\paragraph{At ``the cell is traced out''.}
Let Ising spins $s_i=\pm1$ occupy the sites of a lattice with $N_b$ bonds. Each bond carries an identical cell: a classical or quantum system with finitely many states, coupled to the two spins at its ends and to nothing else. Write $\beta=1/k_BT$. Operators of different cells commute, so at fixed spins the trace factorises into weights $W(s_1,s_2)=\mathrm{Tr}\,e^{-\beta H(s_1,s_2)}>0$. Assume flip symmetry, $W(s_1,s_2)=W(-s_1,-s_2)$. Two values remain, and two constants match them:
\begin{equation}\label{map}
W(s_1,s_2)=A\,e^{K's_1s_2},\qquad e^{2K'}=\frac{W_{++}}{W_{+-}},\qquad A^2=W_{++}W_{+-}.
\end{equation}
Hence $Z=A^{N_b}Z_{\rm Ising}(K')$, where $Z_{\rm Ising}$ belongs to the undecorated lattice.

\paragraph{At ``effective coupling'': dimensions.}
$A$ and $K'$ are pure numbers, so they depend on the energies of the cell through their ratios to $k_BT$. Adding a constant to $H$ changes $A$ but not $K'$. With the cell free energies $F=-k_BT\ln W$, the coupling in energy units is
\begin{equation}
J'=k_BT\,K'=\tfrac12\,(F_{+-}-F_{++}).
\end{equation}
Positive $J'$ favours parallel spins. As a difference of free energies, $J'$ contains an entropy and can depend on temperature.

\paragraph{At ``any cell'': the two ends of the temperature axis.}
Let $H=H_0+s_1B_1+s_2B_2$, and let $\langle\cdot\rangle_0$ be the trace divided by the number of states. The cumulant expansion of $\ln W$ contains $-\beta\langle H\rangle_0$ and $\beta^2/2$ times the variance of $H$. The product $s_1s_2$ first appears in the variance, so
\begin{equation}\label{cum}
K'=\beta^2\left(\langle B_1B_2\rangle_0-\langle B_1\rangle_0\langle B_2\rangle_0\right)+O(\beta^3).
\end{equation}
At low temperature let $E$ and $g$ be the ground energy and its degeneracy for each spin configuration. Then
\begin{equation}\label{ground}
J'=\tfrac12(E_{+-}-E_{++})+\tfrac12k_BT\ln\frac{g_{++}}{g_{+-}},
\end{equation}
up to terms that fall exponentially with $\beta$ times the excitation gaps.

\paragraph{At ``one decorating spin''.}
Take $H=-J\sigma(s_1+s_2)$ with $\sigma=\pm1$, $J>0$ and $K=\beta J$. Then $W_{++}=2\cosh2{K}$ and $W_{+-}=2$, so $e^{2K'}=\cosh2{K}$, or $\tanh K'=\tanh^2K$. The two regimes are
\begin{equation}\label{one}
K'=K^2-\tfrac23K^4+O(K^6),\qquad
K'=K-\tfrac12\ln2+\tfrac12e^{-4K}+O(e^{-8K}).
\end{equation}
The constant $-\frac12\ln2$ is the entropy term of \eqref{ground}: between opposed neighbours $\sigma$ is free. The slope $dK'/dK=\tanh2{K}$ rises from 0 to 1. Define the crossover by the slope $\frac12$; it lies at $K=\frac14\ln3$, which is 0.275.

\paragraph{At ``the decorated square lattice''.}
By Onsager's solution the square lattice is critical at $\sinh2{K'}=1$, that is $e^{2K'}=1+\sqrt2$. Therefore
\begin{equation}
\cosh2K_c=1+\sqrt2,
\end{equation}
so $K_c$ is 0.7643 and $k_BT_c/J$ is 1.308. This point lies on the strong-coupling side of the crossover. The first two terms of the large-$K$ form in \eqref{one} give $K_0=\frac12\ln(2+2\sqrt2)$ and the estimate 1.270 for $k_BT_c/J$. The exponential term shifts $K_0$ by $-\frac12e^{-4K_0}$ and the estimate to 1.306.

With $n$ spins in series on each bond, the $n+1$ bond matrices multiply. Each has the eigenvalues $2\cosh K$ and $2\sinh K$, so $\tanh K'=\tanh^{n+1}K$. Use $\operatorname{artanh}e^{-2K}=-\tfrac12\ln\tanh K$ and the critical value $\tanh K'=1/(1+\sqrt2)$:
\begin{equation}
e^{-2K_c}=\tanh\epsilon,\qquad \epsilon=\frac{\ln(1+\sqrt2)}{2(n+1)},\qquad
K_c=\tfrac12\ln\frac1\epsilon+\frac{\epsilon^2}{6}+O(\epsilon^4).
\end{equation}
For large $n$ the ratio $k_BT_c/J$ thus falls as $2/\ln n$.

\paragraph{At ``the cell may be quantum'': the diamond chain.}
Place between neighbouring spins of a chain a Heisenberg dimer of two spins $\frac12$, with operators $\mathbf S_a,\mathbf S_b$ in units of $\hbar$. In zero field take
\begin{equation}
H=\Delta\left(\mathbf S_a\!\cdot\mathbf S_b-\tfrac14\right)
+\frac{s_1}{2}\left(J_1S_a^z+J_2S_b^z\right)
+\frac{s_2}{2}\left(J_2S_a^z+J_1S_b^z\right),
\end{equation}
with $\Delta>0$ and $J_1\ge J_2>0$. A rotation of the dimer by $\pi$ about the $x$ axis reverses both $S^z$ and keeps $\mathbf S_a\cdot\mathbf S_b$, which proves flip symmetry. Define
\begin{equation}
p=\frac{J_1+J_2}{2},\qquad d=\frac{J_1-J_2}{2},\qquad
\delta=\frac{\sqrt{\Delta^2+4d^2}-\Delta}{2},
\end{equation}
so that $p^2-d^2=J_1J_2$ and $\delta(\Delta+\delta)=d^2$.

Parallel Ising spins act through $\pm p(S_a^z+S_b^z)$, which leaves the singlet at $-\Delta$ and splits the triplet into $-p,0,p$. Opposed spins act through $\pm d(S_a^z-S_b^z)$. This leaves the two polarised states at $0$ and mixes the singlet with the third triplet state, with a matrix element of size $d$, giving the levels $-\Delta-\delta$ and $\delta$. Thus
\begin{equation}\label{W}
W_{++}=1+e^{\beta\Delta}+2\cosh\beta p,\qquad
W_{+-}=2+e^{\beta(\Delta+\delta)}+e^{-\beta\delta}.
\end{equation}
$K'$ is a function of three ratios, $\beta\Delta$, $\beta p$ and $\beta d$. The difference of the weights can be written
\begin{equation}\label{diff}
W_{++}-W_{+-}=4\sinh^2\frac{\beta p}{2}
-4e^{\beta\Delta/2}\sinh\frac{\beta\delta}{2}\,\sinh\frac{\beta(\Delta+\delta)}{2}.
\end{equation}

\paragraph{At ``high temperature''.}
For $k_BT\gg\Delta,p$, the difference \eqref{diff} is $\beta^2[p^2-d^2(1+\beta\Delta/2)]$ through third order, and each weight is $4+\beta\Delta$ through first order. Half their ratio gives
\begin{equation}\label{high}
K'=\frac{\beta^2J_1J_2}{8}-\frac{\beta^3\Delta\,(J_1^2+J_2^2)}{64}+O(\beta^4).
\end{equation}
The first term is \eqref{cum}; it is ferromagnetic and independent of $\Delta$. The dimer exchange enters one order later, with the opposite sign.

\paragraph{At ``low temperature''.}
Put $M=\max(p,\Delta)$ and take the largest exponential out of each weight:
\begin{equation}
\begin{split}
K'={}&\tfrac12\beta(M-\Delta-\delta)
+\tfrac12\ln\left(1+e^{-\beta|\Delta-p|}+e^{-\beta M}+e^{-\beta(M+p)}\right)\\
&-\tfrac12\ln\left(1+2e^{-\beta(\Delta+\delta)}+e^{-\beta(\Delta+2\delta)}\right).
\end{split}
\end{equation}
So $J'(0)=\frac12(M-\Delta-\delta)$, with a kink at $\Delta=p$, where singlet and polarised triplet cross. For $\Delta>p$ the smallest gap in the logarithms is $G=\Delta-p$, and as $T\to0$
\begin{equation}\label{low}
J'\simeq-\frac\delta2+\frac{k_BT}{2}\,e^{-\beta G}.
\end{equation}
For $d>0$ the limit is antiferromagnetic, because opposed neighbours lower the singlet by mixing and parallel ones do not.

\paragraph{At ``weak or strong dimer''.}
At $\Delta=0$ the weights are $4\cosh^2(\beta p/2)$ and $4\cosh^2(\beta d/2)$, and their derivatives with respect to $\Delta$ are $\beta$ and $\beta\cosh\beta d$. At fixed temperature, therefore,
\begin{equation}
K'=\ln\frac{\cosh(\beta p/2)}{\cosh(\beta d/2)}
-\frac{\beta\Delta}{8}\left(\tanh^2\frac{\beta p}{2}+\tanh^2\frac{\beta d}{2}\right)+O(\Delta^2).
\end{equation}
For $\Delta\to\infty$, $J'$ equals $-\delta/2$ up to exponentially small terms. The shift $\delta$ has two regimes,
\begin{equation}
\delta=\frac{d^2}{\Delta}-\frac{d^4}{\Delta^3}+\dots\quad(d\ll\Delta),\qquad
\delta=d-\frac\Delta2+\frac{\Delta^2}{8d}+\dots\quad(d\gg\Delta).
\end{equation}
They cross over at $d=\Delta/2$, the boundary of convergence of both series. A strong dimer thus transmits $J'\simeq-(J_1-J_2)^2/8\Delta$. A weak one, with $\Delta\ll d$, transmits $J'(0)\simeq J_2/2-\Delta/4$.

\paragraph{At ``weak or strong Ising couplings''.}
To first order in $\delta$, $W_{+-}=3+e^{\beta\Delta}+\beta\delta(e^{\beta\Delta}-1)$. At fixed temperature this gives
\begin{equation}
K'=\frac12\ln\left[1+\frac{4\sinh^2(\beta p/2)}{3+e^{\beta\Delta}}\right]
-\frac{\beta d^2}{2\Delta}\,\frac{e^{\beta\Delta}-1}{3+e^{\beta\Delta}}+O(d^4).
\end{equation}
For $\beta p\ll1$ the first term reduces to $\beta^2p^2/[2(3+e^{\beta\Delta})]$. For large $p$ at fixed $d$, $\Delta$ and $T$, the weight $W_{+-}$ stays constant and
\begin{equation}
K'=\tfrac12\beta p-\tfrac12\ln W_{+-}+\tfrac12(1+e^{\beta\Delta})e^{-\beta p}+O(e^{-2\beta p}).
\end{equation}
For $\Delta>p$ the limits $d\to0$ and $T\to0$ do not commute. By \eqref{low}, cooling sends $K'$ to $0$ if $d=0$ and to $-\infty$ if $d>0$.

\paragraph{At ``the sign of the coupling''.}
Let $d>0$. Then $J'(0)$ is negative when $p<\Delta+\delta$. Since $\Delta+\delta$ is the positive root of $x^2-\Delta x-d^2=0$, this condition reads
\begin{equation}
\Delta>\Delta_c=\frac{p^2-d^2}{p}=\frac{2J_1J_2}{J_1+J_2}.
\end{equation}
For $\Delta\le\Delta_c$, the inequality $e^{\beta\Delta/2}\sinh(\beta\delta/2)<\sinh[\beta(\Delta+\delta)/2]$ makes \eqref{diff} positive at every finite $T>0$.

For $\Delta>\Delta_c$ the signs at high and low temperature differ, so $K'$ vanishes at some $T_0$. This zero is unique. As a sum of exponentials in $\beta$, $W_{++}-W_{+-}$ has a positive coefficient at the exponent $-p$, negative ones at $-\delta$ and $0$, positive ones at $p$ and $\Delta$, and a negative one at $\Delta+\delta$. These are three sign changes. Descartes' rule for exponential sums then allows at most three real zeros, and the double zero at $\beta=0$ takes two.

\paragraph{At ``the crossover temperature'': three limits of $T_0$.}
Let $w$ be the principal Lambert function, $w(z)e^{w(z)}=z$. For $\Delta>p$ the vanishing of \eqref{diff} can be arranged as
\begin{equation}\label{lam}
k_BT_0=\frac{G}{w(cG/\delta)},\qquad
c=\frac{\beta\delta\,(1-e^{-\beta p})^2}{(e^{\beta\delta}-1)(1-e^{-\beta(\Delta+\delta)})},
\end{equation}
with $c$ taken at $T_0$. As $d\to0$ the solution has $\beta G\to\infty$ and $\beta\delta\to0$, so $c\to1$. Because $w(z)\sim\ln z$, $T_0$ vanishes as $1/\ln(G/\delta)$.

Near the threshold, let $\eta=\Delta+\delta-p$ tend to $0^+$ at fixed $J_1$ and $J_2$. Then $T_0\to0$, so $\beta\Delta$ and $\beta\delta$ both diverge. Divide $W_{++}=W_{+-}$ by $e^{\beta(\Delta+\delta)}$ and keep the leading terms: $1-e^{-\beta\eta}\simeq e^{-\beta\delta}$. Since the right side tends to zero, this is $\beta\eta\simeq e^{-\beta\delta}$, so $k_BT_0\simeq\delta/w(\delta/\eta)$.

As $J_2\to0$, $d$ approaches $p$ and the zero moves to high temperature. Equate the logarithms of the two terms of \eqref{diff} and use $\ln(\sinh x/x)=x^2/6+O(x^4)$:
\begin{equation}
2\ln\frac pd=\frac{\beta\Delta}{2}+\frac{\beta^2(\Delta^2-2J_1J_2)}{24}+O(\beta^4).
\end{equation}
Inversion gives
\begin{equation}\label{hot}
k_BT_0=\frac{\Delta}{4\ln(p/d)}+\frac{\Delta^2-2J_1J_2}{12\Delta}+O\!\left(\ln\frac pd\right),
\end{equation}
which diverges as $\Delta J_1/8J_2$.

\paragraph{At ``the chain is now solved''.}
The transfer matrix has the eigenvalues $W_{++}\pm W_{+-}$. For an infinite chain the free energy per cell is $-k_BT\ln(W_{++}+W_{+-})$, and $\langle s_is_{i+r}\rangle=\tanh^rK'$. The correlation length, in cells, is
\begin{equation}\label{xi}
\xi=-\frac{1}{\ln|\tanh K'|}.
\end{equation}
For small $|K'|$ it behaves as $1/\ln(1/|K'|)$, and it vanishes at $T_0$. For large $|K'|$ it is $\frac12e^{2|K'|}-\frac16e^{-2|K'|}+\dots$, which grows as $\frac12e^{\beta\delta}$ when $\Delta>p$ and $d>0$.

The sum $W_{++}+W_{+-}$ is the partition function of the eight levels in \eqref{W}. It is analytic and positive, so $T_0$ is no phase transition. At high temperature the variance of these levels gives the entropy per cell,
\begin{equation}
\frac{S}{k_B}=\ln8-\frac{\beta^2}{2}\left(\frac{3\Delta^2}{16}+\frac{J_1^2+J_2^2}{8}\right)+O(\beta^3).
\end{equation}
For $\delta\ll k_BT\ll\min(G,p)$, keeping the lowest three levels gives a plateau,
\begin{equation}\label{plateau}
\frac{S}{k_B}\simeq\ln2-\frac{(\beta\delta)^2}{8}+\frac12(1+\beta G)e^{-\beta G}.
\end{equation}
On further cooling the lowest two levels, split by $\delta$, release this entropy. Their heat capacity is $k_Bx^2/[4\cosh^2(x/2)]$ with $x=\beta\delta$. It peaks where $x\tanh(x/2)=2$, that is at $k_BT/\delta$ equal to 0.417.

\paragraph{At ``for example'': numbers for a model chain.}
Assume for $\Delta/k_B$, $J_1/k_B$ and $J_2/k_B$ the model values 30 K, 15 K and 7 K. Divided by $k_B$, $p$ is then 11 K, $d$ is 4 K, $G$ is 19 K and $\Delta_c$ is 9.55 K. The model has $\Delta>p>\Delta_c$ and $d<\Delta/2$. The shift $\delta/k_B$ is 0.524 K, against 0.533 K from the leading term $d^2/\Delta$.

The table gives $J'/k_B$ in kelvin, from the full weights and from the two limiting forms, together with $\xi$ from \eqref{xi}.

\begin{center}
\begin{tabular}{rrrrr}
$T$ (K) & from \eqref{W} & from \eqref{low} & from \eqref{high} & $\xi$ (cells)\\
\hline
0.2 & -0.2621 & -0.2621 & -- & 6.86\\
2 & -0.2620 & -0.2620 & -- & 0.491\\
5 & -0.2162 & -0.2062 & -- & 0.318\\
20 & 0.2825 & -- & 0.3352 & 0.235\\
100 & 0.1176 & -- & 0.1184 & 0.148
\end{tabular}
\end{center}

The coupling changes sign at 8.85 K. Equation \eqref{lam} with $c=1$ gives 7.24 K, and evaluating $c$ at that temperature improves this to 8.41 K. The expansion \eqref{hot} gives 9.33 K, so the two limiting forms bracket $T_0$.

The coupling stays ferromagnetic at every $T>0$ for $\Delta\le\Delta_c$, while for a stronger dimer it changes sign once on cooling and, in the cases shown, levels off at $-\delta/2$. The curves give $J'/k_B$ from the full weights \eqref{W} for four values of $\Delta$, among them the threshold $\Delta_c/k_B$ of 9.55 K, with $J_1/k_B$ and $J_2/k_B$ held at 15 K and 7 K. At high temperature all four approach $J_1J_2/8k_BT$, the term of \eqref{high} that does not depend on $\Delta$.

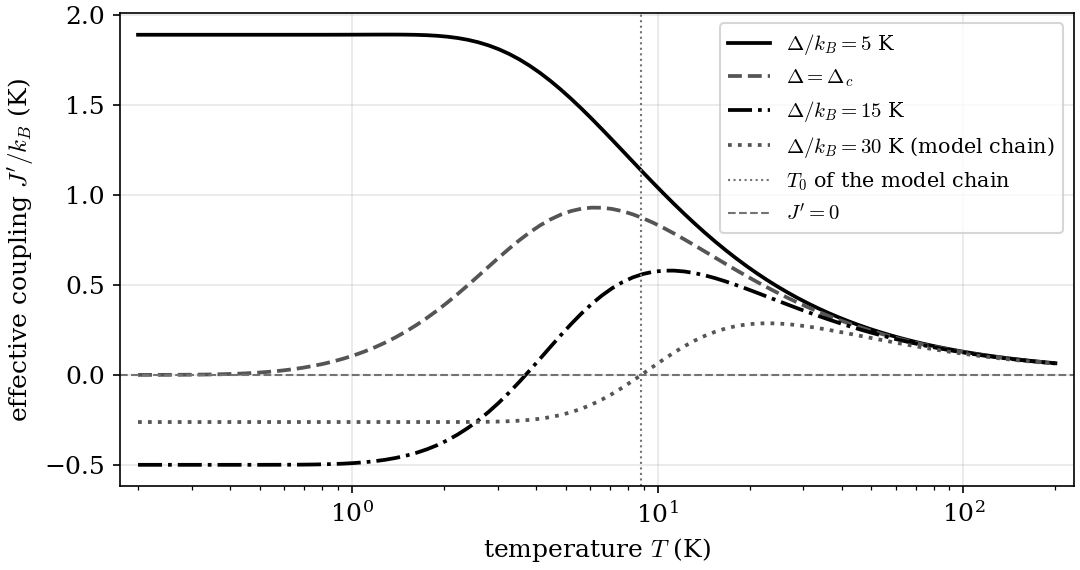

At 2 K the entropy per cell is 0.6850$\,k_B$, and \eqref{plateau} gives 0.6850$\,k_B$. The heat capacity of the eight levels has a maximum at 10.4 K and another at 0.218 K, where the two-level formula predicts 0.218 K. The lower maximum is set by the generated scale $\delta$ and lies below a tenth of $J_2/k_B$, the smallest coupling in the Hamiltonian.